# Which half reaction is starved? Reading the mixed potential on a rotating disc

**Claim to derive.** An electroless bath plates a rotating disc. One partial reaction runs at its Levich limit and the other follows a Tafel law. With $\omega$ the angular speed and $E_{mp}$ the mixed potential, I want to show

$$\frac{dE_{mp}}{d\ln\omega}=+\frac{b_a}{2}\ \text{(metal ion limited)},\qquad \frac{dE_{mp}}{d\ln\omega}=-\frac{b_c}{2}\ \text{(reductant limited)},$$

while the plating rate grows as $\omega^{1/2}$ in both cases. The rate law therefore cannot tell the two cases apart, and the sign of the potential shift can.

## Conventions and premises

$E$ is the disc potential against a fixed reference electrode, and a more positive $E$ favours oxidation. Both partial current densities, $i_a$ for oxidation of the reductant and $i_c$ for reduction of the metal ion, are counted as positive. The Tafel coefficients $b_a,b_c>0$ are potentials per unit of the *natural* logarithm of current. A slope per decade is $b\ln 10$. If both logarithms are taken to base ten, the factors of one half stay as they are.

My premises:

1. The disc carries two partial reactions. The reductant R gives $z_R$ electrons per molecule, and the metal ion M takes $z_M$ electrons per ion. No other reaction takes or gives charge.
2. The disc is isolated, so no net current flows. Potential and surface activity are uniform over the disc.
3. The flow is steady, laminar von Kármán flow, undisturbed by bubbles or by the edge of the disc. Within the diffusion layer the axial velocity is given by its leading quadratic term.
4. R and M move by diffusion and convection, without migration. Temperature, pH and all other concentrations at the surface keep their bulk values.
5. Both reactions are irreversible and of first order in their own species:
$$i_a=k_a(E)\frac{c_{R,s}}{c_R},\qquad i_c=k_c(E)\frac{c_{M,s}}{c_M},\qquad k_a\propto e^{E/b_a},\quad k_c\propto e^{-E/b_c}.$$

Here $c_R,c_M$ are bulk concentrations, the index $s$ marks the surface, and $k_a,k_c$ are the current densities that would flow with bulk concentrations at the surface.

## Step 1: the limiting current goes as $\omega^{1/2}$

Let $z$ be the distance from the disc. Premise 3 gives

$$v_z=-\kappa z^2,\qquad \kappa=a\,\omega^{3/2}\nu^{-1/2},$$

with kinematic viscosity $\nu$ and the von Kármán coefficient $a$ = 0.51023. A uniform surface condition and a $v_z$ that depends on $z$ alone allow a concentration $c(z)$ without radial dependence. The steady balance is then

$$D\,c''=v_z\,c'=-\kappa z^2c'.$$

This is a first-order equation for $c'$, and its solution is

$$c'(z)=c'(0)\exp\!\left(-\frac{\kappa z^3}{3D}\right).$$

I integrate from the surface to the bulk with $u=z\,(\kappa/3D)^{1/3}$ and use $\int_0^\infty e^{-u^3}du=\Gamma(4/3)$:

$$c_{bulk}-c_s=c'(0)\,\delta,\qquad \delta=\Gamma\!\left(\tfrac43\right)\left(\frac{3D}{\kappa}\right)^{1/3}=g\,D^{1/3}\nu^{1/6}\omega^{-1/2},$$

where $g=\Gamma(4/3)(3/a)^{1/3}$ = 1.612. At the surface $v_z=0$, so the flux is purely diffusive:

$$i=zF D\,c'(0)=\frac{zFD\,(c_{bulk}-c_s)}{\delta}.$$

Here $z$ in front of $F$ stands for the electron number $z_R$ or $z_M$. The largest value belongs to $c_s=0$:

$$i_L=\frac{1}{g}\,zF D^{2/3}\nu^{-1/6}c_{bulk}\,\omega^{1/2}.$$

This is the Levich limit. Dividing the two expressions gives the surface concentration in the form I need:

$$\frac{c_s}{c_{bulk}}=1-\frac{i}{i_L}.$$

Each reaction has its own limit, $i_{L,R}$ or $i_{L,M}$. Both scale as $\omega^{1/2}$, so their ratio does not depend on rotation:

$$\frac{i_{L,M}}{i_{L,R}}=\frac{z_M D_M^{2/3}c_M}{z_R D_R^{2/3}c_R}.$$

## Step 2: the mixed potential exists and is unique

Zero net current means $i_a=i_c\equiv i$. Inserting the surface concentrations into premise 5 and solving for each current gives

$$\frac1{i_a}=\frac1{k_a(E)}+\frac1{i_{L,R}},\qquad \frac1{i_c}=\frac1{k_c(E)}+\frac1{i_{L,M}}.$$

As $E$ runs from $-\infty$ to $+\infty$, $i_a$ rises strictly from zero to $i_{L,R}$, and $i_c$ falls strictly from $i_{L,M}$ to zero. Both are continuous, so they cross once. The crossing defines $E_{mp}$ and $i$. By Faraday's law the metal is plated at the molar rate $i/(z_MF)$ per area, so the plating rate and $i$ have the same dependence on $\omega$.

## Step 3: the two limiting cases, directly

**Metal ion limited.** Let $i_{L,M}<i_{L,R}$ and let the metal reduction be so fast that $i=i_{L,M}$. Then $i\propto\omega^{1/2}$. The anodic reaction must supply this current:

$$k_a(E_{mp})\left(1-\frac{i_{L,M}}{i_{L,R}}\right)=i_{L,M}.$$

The bracket is positive and independent of $\omega$. Taking logarithms,

$$\frac{E_{mp}}{b_a}=\tfrac12\ln\omega+\text{const}\quad\Rightarrow\quad \frac{dE_{mp}}{d\ln\omega}=+\frac{b_a}{2}.$$

Faster rotation brings more metal ions, their reduction demands more electrons, and the reductant delivers them at a more positive potential.

**Reductant limited.** Let $i_{L,R}<i_{L,M}$ and let the oxidation be so fast that $i=i_{L,R}$. Again $i\propto\omega^{1/2}$. The cathodic reaction must consume this current:

$$k_c(E_{mp})\left(1-\frac{i_{L,R}}{i_{L,M}}\right)=i_{L,R},$$

$$-\frac{E_{mp}}{b_c}=\tfrac12\ln\omega+\text{const}\quad\Rightarrow\quad \frac{dE_{mp}}{d\ln\omega}=-\frac{b_c}{2}.$$

In each case the slope carries the Tafel coefficient of the reaction that is *not* at its limit. That reaction may be somewhat depleted at the surface, because its depletion is the same at every speed and drops out of the derivative.

## Step 4: what happens short of the limit

A reading taken on a real disc need not sit at either limit, so I want the slope for any degree of transport control. Define

$$\theta_a=\frac{i}{i_{L,R}},\qquad \theta_c=\frac{i}{i_{L,M}},\qquad y=\frac{d\ln i}{d\ln\omega},\qquad E'=\frac{dE_{mp}}{d\ln\omega}.$$

Both $\theta$ lie between 0 and 1. Since $i_L\propto\omega^{1/2}$,

$$\frac{d\theta}{d\ln\omega}=\theta\left(y-\tfrac12\right).$$

Now I differentiate $\ln i=\ln k_a+\ln(1-\theta_a)$:

$$y=\frac{E'}{b_a}-\frac{\theta_a(y-\frac12)}{1-\theta_a}\quad\Rightarrow\quad \frac{E'}{b_a}=\frac{y-\theta_a/2}{1-\theta_a}.$$

The cathodic relation $\ln i=\ln k_c+\ln(1-\theta_c)$ gives in the same way

$$-\frac{E'}{b_c}=\frac{y-\theta_c/2}{1-\theta_c}.$$

These are two linear equations for $y$ and $E'$. Eliminating $E'$,

$$y=\frac12\,\frac{b_a(1-\theta_c)\,\theta_a+b_c(1-\theta_a)\,\theta_c}{N},\qquad N=b_a(1-\theta_c)+b_c(1-\theta_a).$$

For the potential I first form

$$y-\frac{\theta_a}{2}=\frac{b_c(1-\theta_a)(\theta_c-\theta_a)}{2N},$$

and the anodic equation then yields

$$\boxed{\,E'=\frac{b_ab_c\,(\theta_c-\theta_a)}{2N}\,}$$

Three consequences follow.

**The limits return.** For $\theta_c\to1$ at fixed $\theta_a<1$, $N\to b_c(1-\theta_a)$, so $E'\to b_a/2$ and $y\to1/2$. For $\theta_a\to1$ at fixed $\theta_c<1$, $N\to b_a(1-\theta_c)$, so $E'\to-b_c/2$ and $y\to1/2$.

**The sign survives partial control.** Since $N>0$ and

$$\theta_c-\theta_a=i\left(\frac1{i_{L,M}}-\frac1{i_{L,R}}\right),$$

$E'$ is positive when the metal ion has the smaller Levich limit and negative when the reductant has it. Neither the speed nor the rate constants can reverse the sign within these premises.

**The magnitude gives a bound.** On the reductant side, subtracting from one gives

$$1-\frac{|E'|}{b_c/2}=\frac{(b_a+b_c)(1-\theta_a)}{N}>0.$$

So $2|E'|$ is a lower bound on $b_c$, approached as $\theta_a\to1$. On the metal side the same algebra gives $1-E'/(b_a/2)=(b_a+b_c)(1-\theta_c)/N$, and $2E'$ is a lower bound on $b_a$.

My key for reading the disc is then:

| State | $E'$ | $y$ |
|---|---|---|
| metal ion at its limit, $i_{L,M}<i_{L,R}$ | $+b_a/2$ | $1/2$ |
| reductant at its limit, $i_{L,R}<i_{L,M}$ | $-b_c/2$ | $1/2$ |
| equal limits, $\theta_a=\theta_c=\theta<1$ | $0$ | $\theta/2$ |
| both under kinetic control, $\theta_a,\theta_c\to0$ | $0$ | $0$ |

A zero slope alone is ambiguous. The rate exponent $y$ separates the last two rows.

## Numerical illustration: a nickel–boron bath dilute in dimethylamine borane

I apply the two-reaction model to a bath with 2 mol/m³ dimethylamine borane and 100 mol/m³ nickel(II), so $z_M=2$. Following premise 1, nickel reduction takes all the electrons. The model leaves out charge spent on boron or hydrogen and does not predict the boron content.

The transport parameters are assumed: $z_R$ = 3 electrons per borane molecule, $D_R$ = 8 × 10⁻¹⁰ m²/s, $D_M$ = 6 × 10⁻¹⁰ m²/s and $\nu$ = 10⁻⁶ m²/s. The kinetic parameters are assumed as well: $b_a$ = 60 mV, $b_c$ = 50 mV, and at the zero of my potential scale $k_a$ = 20000 A/m² and $k_c$ = 30 A/m².

**Which limit is smaller?** The two Levich limits would be equal at a borane concentration of

$$c_R^*=\frac{z_MD_M^{2/3}c_M}{z_RD_R^{2/3}},$$

which is 55.0 mol/m³. The bath lies below it, so the borane has the smaller limit and I expect a negative slope.

The slope $E'$ is plotted against the borane concentration at 25 and 400 rad/s, with nickel(II) held at 100 mol/m³, $k_a$ scaled in proportion to $c_R$ from its value at 2 mol/m³, and all other parameters as above. Both curves change sign at $c_R^*$, whatever the speed. Away from this crossing they approach $-b_c/2$ on the borane-limited side and $+b_a/2$ on the nickel-limited side, and the change is more gradual at the higher speed.

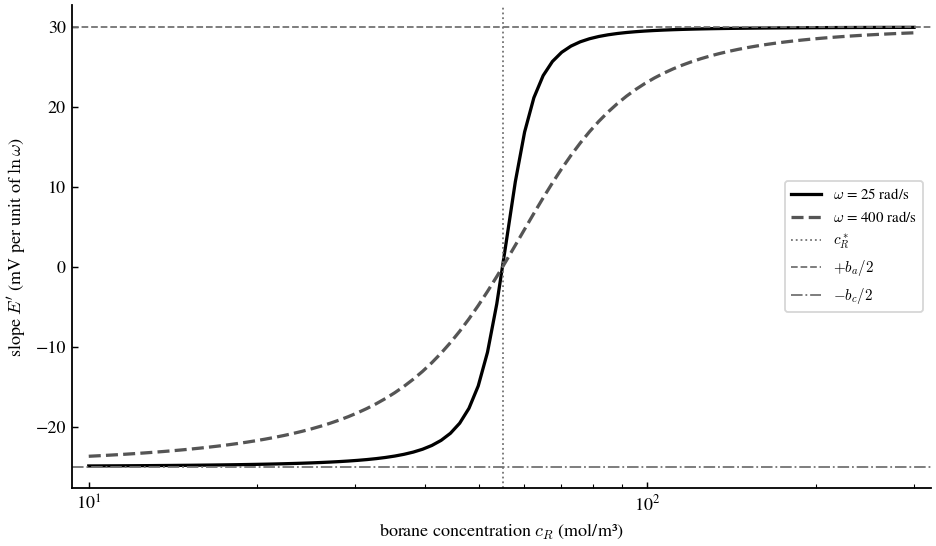

**Solving the model.** At each speed I solve the full balance of Step 2 for $E_{mp}$, without setting either reaction to its limit:

| $\omega$ (rad/s) | $i_{L,R}$ (A/m²) | $i$ (A/m²) | $\theta_a$ | $\theta_c$ | $E_{mp}$ (mV) |
|---|---|---|---|---|---|
| 25 | 15.5 | 15.5 | 0.9995 | 0.0363 | 31.3 |
| 100 | 31.0 | 30.9 | 0.9984 | 0.0363 | -3.3 |
| 400 | 61.9 | 61.5 | 0.9942 | 0.0361 | -37.8 |

**Reading the table.** Between the first and last speed the potential moves by -69.0 mV. The limiting law predicts $-(b_c/2)\ln(\omega_3/\omega_1)$ = -69.3 mV. The mean slope is -24.9 mV per unit of $\ln\omega$, against $-b_c/2$ = -25.0 mV. Had the nickel ion been at its limit, the slope would have been $+b_a/2$ = 30.0 mV.

The mean rate exponent is 0.498, close to the one half that either limitation would give. At the middle speed the current corresponds to 9.40 mg of nickel per square metre and second, for an atomic mass of 58.693 amu.

Read backwards, the slope identifies the borane as the starved species by its negative sign, and it sets a lower bound of 49.8 mV on the cathodic Tafel coefficient, against the 50 mV put into the model.